# Why does pair production on lead force photons to scatter forward, and what limits each partial wave?

## Question

I am told that the imaginary part of the forward Delbrück amplitude (elastic scattering of a photon by the Coulomb field of a nucleus) is fixed by the pair-production cross section. One quantity is linear in an amplitude and the other is quadratic in a different amplitude, so how can they be tied together? Can this be derived both from $S^\dagger S=1$ and without an $S$ matrix? And does the bound $\sigma_l\le 4\pi(2l+1)/k^2$ apply to photons, say on a lead nucleus?

## Answer

Set $\hbar=c=1$, with time dependence $e^{-i\omega t}$. In the centre-of-mass frame a photon of helicity $\lambda=\pm1$ and wave number $k=\omega$ travels along $+z$ and meets a spinless target. The amplitude for elastic scattering into helicity $\mu$ is $f_{\mu\lambda}(\theta,\varphi)$, with $d\sigma_{\rm el}/d\Omega=\sum_\mu|f_{\mu\lambda}|^2$. Write $f(0)$ for $f_{\lambda\lambda}$ at $\theta=0$, and $\sigma_{\rm tot}=\sigma_{\rm el}+\sigma_{\rm in}$ for the elastic plus inelastic cross section.

The results to be derived are the optical theorem,

$$\operatorname{Im}f(0)=\frac{k\,\sigma_{\rm tot}}{4\pi},\tag{1}$$

and the partial-wave bounds,

$$\sigma^J_{\rm el}\le\frac{4\pi(2J+1)}{k^2},\qquad \sigma^J_{\rm in}\le\frac{\pi(2J+1)}{k^2}.\tag{2}$$

For photons the label is the total angular momentum $J$. It starts at $J=1$, because its projection on the beam axis is $\lambda$.

Both routes use the Wigner functions $d^J_{\lambda\mu}(\theta)$. With $u=\cos\theta$ they obey

$$d^J_{\lambda\mu}(0)=\delta_{\lambda\mu},\qquad |d^J_{\lambda\mu}(\pi)|=\delta_{\lambda,-\mu},\qquad \int_{-1}^{1}d^J_{\lambda\mu}d^{J'}_{\lambda\mu}\,du=\frac{2\delta_{JJ'}}{2J+1}.\tag{3}$$

### Route 1: unitarity of the S matrix

**Optical theorem.** Normalise one-particle states by $\langle\mathbf p'|\mathbf p\rangle=2E(2\pi)^3\delta^3(\mathbf p'-\mathbf p)$, and write

$$S=1+iT,\qquad \langle b|T|a\rangle=(2\pi)^4\delta^4(P_b-P_a)\,\mathcal M_{ba}.$$

Then $S^\dagger S=1$ becomes $-i(T-T^\dagger)=T^\dagger T$. Take the matrix element between $\langle b|$ and $|a\rangle$, and insert a complete set of states $n$ on the right. One of the two delta functions there cancels the one on the left, leaving

$$-i(\mathcal M_{ba}-\mathcal M_{ab}^*)=\sum_n\int d\Phi_n\,\mathcal M_{nb}^*\mathcal M_{na},\tag{4}$$

$$d\Phi_n=(2\pi)^4\delta^4(P_n-P_a)\prod_i\frac{d^3p_i}{(2\pi)^3\,2E_i}.$$

The sum includes spins and a factor $1/N!$ for each set of $N$ identical particles. Letting $b\to a$ gives

$$2\operatorname{Im}\mathcal M_{aa}=\sum_n\int d\Phi_n\,|\mathcal M_{na}|^2.\tag{5}$$

For two incoming particles with total energy $\sqrt s=E_1+E_2$, the flux factor is $4E_1E_2(k/E_1+k/E_2)=4k\sqrt s$. The right side of (5) is this factor times $\sigma_{\rm tot}$, so

$$\operatorname{Im}\mathcal M_{aa}=2k\sqrt s\,\sigma_{\rm tot}.\tag{6}$$

In the elastic channel the energy delta function contributes $1/(d\sqrt s/dk)=E_1E_2/(k\sqrt s)$. Hence

$$d\Phi_2=\frac{k^2\,d\Omega}{16\pi^2E_1E_2}\,\frac{E_1E_2}{k\sqrt s}=\frac{k\,d\Omega}{16\pi^2\sqrt s}.$$

Dividing by the flux factor gives $d\sigma_{\rm el}/d\Omega=\sum_\mu|\mathcal M|^2/(64\pi^2s)$, so we identify $f=\mathcal M/(8\pi\sqrt s)$. With this, (6) is (1).

**Widths.** Equation (5) also applies to a single scalar of mass $M$, treated as an asymptotic state to lowest order in its decay coupling. With the propagator written as $i/[p^2-M^2-\Sigma(p^2)]$, one has $\mathcal M_{aa}=-\Sigma(M^2)$. The right side of (5) is $2M\Gamma$ by the definition of the decay rate, so

$$M\Gamma=-\operatorname{Im}\Sigma(M^2).$$

**Partial waves.** Rescale the two-body states at fixed total momentum so that they are normalised to $\delta(\Omega-\Omega')$. By the expression for $d\Phi_2$, the elastic block of $S$ is then

$$\delta(\Omega-\Omega')\,\delta_{\mu\lambda}+\frac{ik}{2\pi}f_{\mu\lambda}.$$

Rotational invariance makes $S$ diagonal in $J$ and $J_z$, with elastic elements $S^J_{\mu\lambda}$ independent of $J_z$. The states with $J_z=\lambda$ have the angular wave functions $\sqrt{(2J+1)/4\pi}\;d^J_{\lambda\mu}(\theta)\,e^{i(\lambda-\mu)\varphi}$. Expanding in them gives

$$f_{\mu\lambda}=\frac1{2ik}\sum_J(2J+1)\,(S^J_{\mu\lambda}-\delta_{\mu\lambda})\,d^J_{\lambda\mu}(\theta)\,e^{i(\lambda-\mu)\varphi}.\tag{7}$$

Define $\eta_J^2=\sum_\mu|S^J_{\mu\lambda}|^2$ with $\eta_J\ge0$. This is part of the squared norm of a column of a unitary matrix, so $\eta_J\le1$. Integrating $\sum_\mu|f_{\mu\lambda}|^2$ with (3), and inserting (7) in (1), gives

$$\sigma^J_{\rm el}=\frac{\pi(2J+1)}{k^2}\left(1+\eta_J^2-2\operatorname{Re}S^J_{\lambda\lambda}\right),\qquad \sigma^J_{\rm tot}=\frac{2\pi(2J+1)}{k^2}\left(1-\operatorname{Re}S^J_{\lambda\lambda}\right).$$

Their difference is $\sigma^J_{\rm in}=\pi(2J+1)(1-\eta_J^2)/k^2$. Since $|S^J_{\lambda\lambda}|\le\eta_J\le1$, both bounds (2) follow. The elastic bound is reached at $S^J_{\lambda\lambda}=-1$ and the inelastic one at $\eta_J=0$.

For a spinless projectile, put $\lambda=\mu=0$. Then $J=l$ and $d^l_{00}=P_l(\cos\theta)$, which gives the bound in the form you quote.

### Route 2: energy balance of the Maxwell field

**Optical theorem.** Fix the target at the origin and illuminate it with a classical wave of polarisation $\mathbf e=(\hat{\mathbf x}+i\lambda\hat{\mathbf y})/\sqrt2$. Far away in the direction $\mathbf n$, take the fields to be

$$\mathbf E=\mathbf e\,e^{ikz}+\mathbf F(\mathbf n)\frac{e^{ikr}}r,\qquad \mathbf B=\hat{\mathbf z}\times\mathbf e\,e^{ikz}+\mathbf n\times\mathbf F(\mathbf n)\frac{e^{ikr}}r.\tag{8}$$

Here $\mathbf n\cdot\mathbf F=0$ and $f(0)=\mathbf e^*\cdot\mathbf F(\hat{\mathbf z})$. The radial Poynting flux, divided by the incident flux, is $\operatorname{Re}[\mathbf n\cdot(\mathbf E\times\mathbf B^*)]$.

Each inelastic event removes one photon of energy $\omega$ from this field. By energy conservation, the net outflow through a large sphere is therefore $-\sigma_{\rm in}$. The plane wave alone contributes zero, and the scattered wave alone contributes $\int|\mathbf F|^2d\Omega=\sigma_{\rm el}$. Calling the interference contribution $W$, we have

$$\sigma_{\rm el}+W=-\sigma_{\rm in}.\tag{9}$$

The interference flux is $r^{-1}\operatorname{Re}[G\,e^{ikr(1-u)}]$, where

$$G=\mathbf n\cdot\left[\mathbf F\times(\hat{\mathbf z}\times\mathbf e^*)+\mathbf e^*\times(\mathbf n\times\mathbf F)\right]=(1+u)\,\mathbf e^*\cdot\mathbf F-(\mathbf n\cdot\mathbf e^*)(\hat{\mathbf z}\cdot\mathbf F).$$

Let $g(u)=\int_0^{2\pi}G\,d\varphi$. On the axis $\mathbf n\cdot\mathbf e^*=0$, so $g(1)=4\pi f(0)$ and $g(-1)=0$. Integration by parts gives

$$r\int_{-1}^1g\,e^{ikr(1-u)}du=\frac ik\left[g(1)-g(-1)e^{2ikr}\right]-\frac ik\int_{-1}^1g'(u)\,e^{ikr(1-u)}du.$$

If $g'$ is integrable, the last integral vanishes as $r\to\infty$ by the Riemann–Lebesgue lemma. The real part of what remains is

$$W=-\frac{4\pi}k\operatorname{Im}f(0),$$

and (9) becomes (1). The term linear in $f$ is thus the forward interference with the incident wave, which takes from the beam the power that is scattered or absorbed.

**Partial waves.** Tangential vector fields on the sphere with $J_z=\lambda$ are spanned by

$$\mathbf X^J_\mu=\sqrt{\frac{2J+1}{4\pi}}\;d^J_{\lambda\mu}(\theta)\,e^{i\lambda\varphi}\,\frac{\hat{\boldsymbol\theta}+i\mu\hat{\boldsymbol\varphi}}{\sqrt2},$$

which are orthonormal by (3). Project the plane wave on them and integrate by parts in $u$ as above. The end points $u=\pm1$ give, at large $r$,

$$\int d\Omega\;\mathbf X^{J*}_\mu\cdot\mathbf e\,e^{ikru}\simeq c_J\,\delta_{\mu\lambda}\frac{e^{ikr}}r+c_J'\,\delta_{\mu,-\lambda}\frac{e^{-ikr}}r,$$

$$c_J=\frac{\sqrt{\pi(2J+1)}}{ik},\qquad |c_J'|=|c_J|.$$

Outgoing waves have $\mathbf B=\mathbf n\times\mathbf E$ and incoming waves have $\mathbf B=-\mathbf n\times\mathbf E$, so their cross terms cancel in the radial flux. Multipole $J$ therefore brings in the power $|c_J|^2$, in units of the incident flux. With $\mathbf F=\sum_{J,\mu}F^J_\mu\mathbf X^J_\mu$, it carries out the power $\sum_\mu|c_J\delta_{\mu\lambda}+F^J_\mu|^2$.

A linear, spherically symmetric target does not mix different $J$, so each multipole can be sent in separately. If the target is passive, meaning that it returns no more power than it receives, then for each $J$

$$0\le\sigma^J_{\rm in}=|c_J|^2-\sum_\mu|c_J\delta_{\mu\lambda}+F^J_\mu|^2\le|c_J|^2.$$

The upper inequality is the inelastic bound in (2). The lower one confines the two-component vector $F^J_\mu$ to a ball of radius $|c_J|$ whose centre lies at distance $|c_J|$ from the origin. The triangle inequality then gives the elastic bound:

$$\sigma^J_{\rm el}=\sum_\mu|F^J_\mu|^2\le4|c_J|^2=\frac{4\pi(2J+1)}{k^2}.$$

The two routes are connected by $F^J_\mu=c_J(S^J_{\mu\lambda}-\delta_{\mu\lambda})$.

### Application to lead

Model the nucleus as a static, unscreened point charge with $Z$ = 82, and work to lowest order in $\alpha$ and $Z\alpha$. Let $m$ be the electron mass and $r_e=\alpha/m$.

The pair amplitude has one photon vertex and one Coulomb exchange, so $\sigma_{\rm pair}\propto Z^2\alpha^3$. The Delbrück amplitude is an electron loop with two photon vertices and two Coulomb exchanges, since the loop with one exchange vanishes by Furry's theorem. Hence $f\propto Z^2\alpha^3$ and $\sigma_{\rm el}\propto Z^4\alpha^6$.

At order $Z^2\alpha^3$, equation (1) therefore reads $\operatorname{Im}f(0)=\omega\sigma_{\rm pair}/4\pi$. This vanishes below the threshold $2m$ = 1.02 MeV.

For $\omega\gg m$, take as input the Bethe–Heitler spectrum for relativistic leptons, with $x$ the positron's share of the energy:

$$\frac{d\sigma_{\rm pair}}{dx}=4Z^2\alpha r_e^2\left[1-\tfrac43x(1-x)\right]\left[\ln\frac{2\omega x(1-x)}m-\frac12\right].$$

Over $0<x<1$ the first bracket integrates to $7/9$, and its product with $\ln[x(1-x)]$ integrates to $-44/27$. The leading high-energy forms are then

$$\sigma_{\rm pair}=Z^2\alpha r_e^2\left(\frac{28}9\ln\frac{2\omega}m-\frac{218}{27}\right),$$

$$\operatorname{Im}f(0)=\frac7{9\pi}(Z\alpha)^2r_e\,\frac\omega m\left(\ln\frac{2\omega}m-\frac{109}{42}\right).$$

At $\omega$ = 100 MeV the model gives:

| Quantity | Value |
|---|---|
| Wave number $k$ | 0.507 fm⁻¹ |
| $\sigma_{\rm pair}$ | 4090 fm² |
| $\operatorname{Im}f(0)$ | 165 fm |
| Lower bound $[\operatorname{Im}f(0)]^2$ on the forward $d\sigma_{\rm el}/d\Omega$ | 2.72 × 10⁴ fm²/sr |
| Elastic bound for $J=1$, $12\pi/k^2$ | 147 fm² |
| Inelastic bound for $J=1$, $3\pi/k^2$ | 36.7 fm² |

The pair cross section exceeds the inelastic bound for $J=1$, so higher multipoles must contribute. By (2), the multipoles up to $J=N$ can absorb at most

$$\frac{\pi}{k^2}\sum_{J=1}^N(2J+1)=\frac{\pi N(N+2)}{k^2}.$$

A cross section of the tabulated size thus needs multipoles up to at least $J$ = 18.

Compared with the most that the multipoles up to $J=N$ can absorb, $\pi N(N+2)/k^2$, which falls as $1/\omega^2$, the pair cross section grows logarithmically and so needs ever more multipoles as the energy rises. The plot shows the high-energy form of $\sigma_{\rm pair}$ for an unscreened charge $Z$ = 82 crossing this limit for $N=1$, $5$ and 18 in turn. The last crossing lies just above the tabulated energy of 100 MeV.

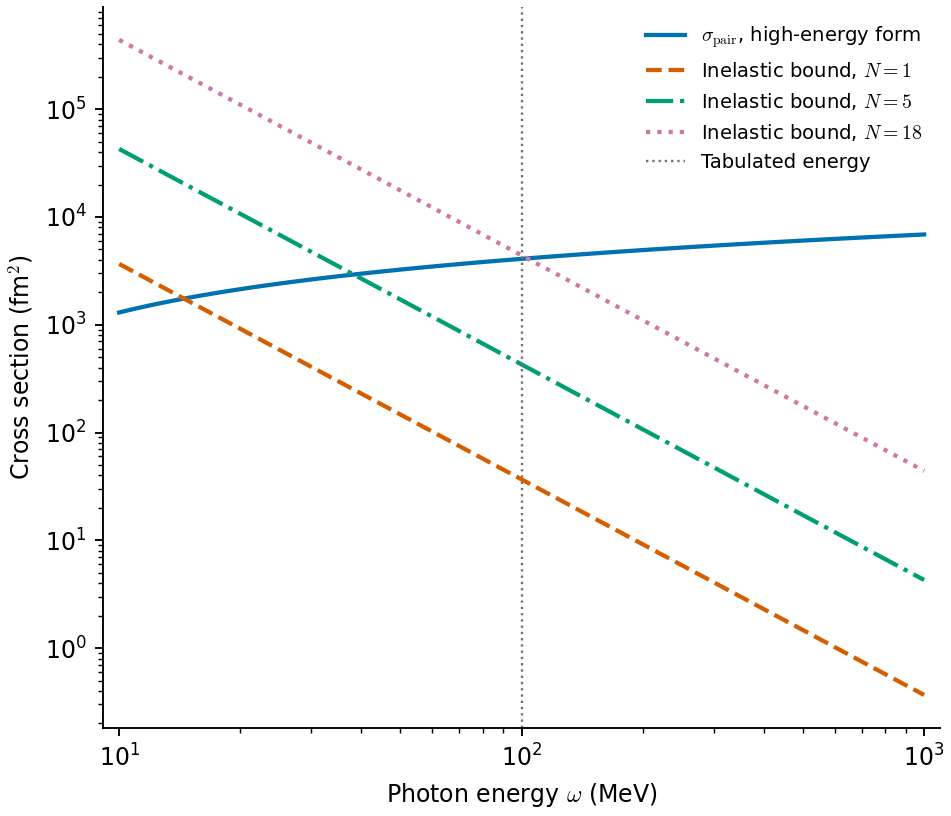

### What each route assumes

**Route 1** assumes:

- A complete set of asymptotic states on which $S$ is unitary. Their norms are positive, so the photons in the sum are transverse, and this positivity gives $\eta_J\le1$.
- Translation and Lorentz invariance, which supply the delta functions, phase space and flux factor.
- Finite amplitudes, including the limit $b\to a$. The pair amplitude above is finite because creating a pair requires a nonzero momentum transfer from the Coulomb field.

It needs no expression for the field at large distance and allows the target to recoil. It also yields the off-diagonal relation (4) and the width formula.

**Route 2** assumes:

- A fixed target with a linear, time-independent response.
- The free Maxwell equations far from the target, with the asymptotic form (8) and integrable $g'$.
- Energy conservation for (1), and passivity in addition for (2).

It needs neither a quantised field nor a list of final states, since all inelastic channels enter through the lost power.

**Both routes** use rotational invariance for (2), while (1) was obtained without it. Neither derivation of (1) and (2) uses an expansion in $\alpha$ or analyticity in the energy. Equation (1) leaves $\operatorname{Re}f(0)$ open, so its consequence for forward Delbrück scattering is the inequality $d\sigma_{\rm el}/d\Omega\ge(k\sigma_{\rm tot}/4\pi)^2$.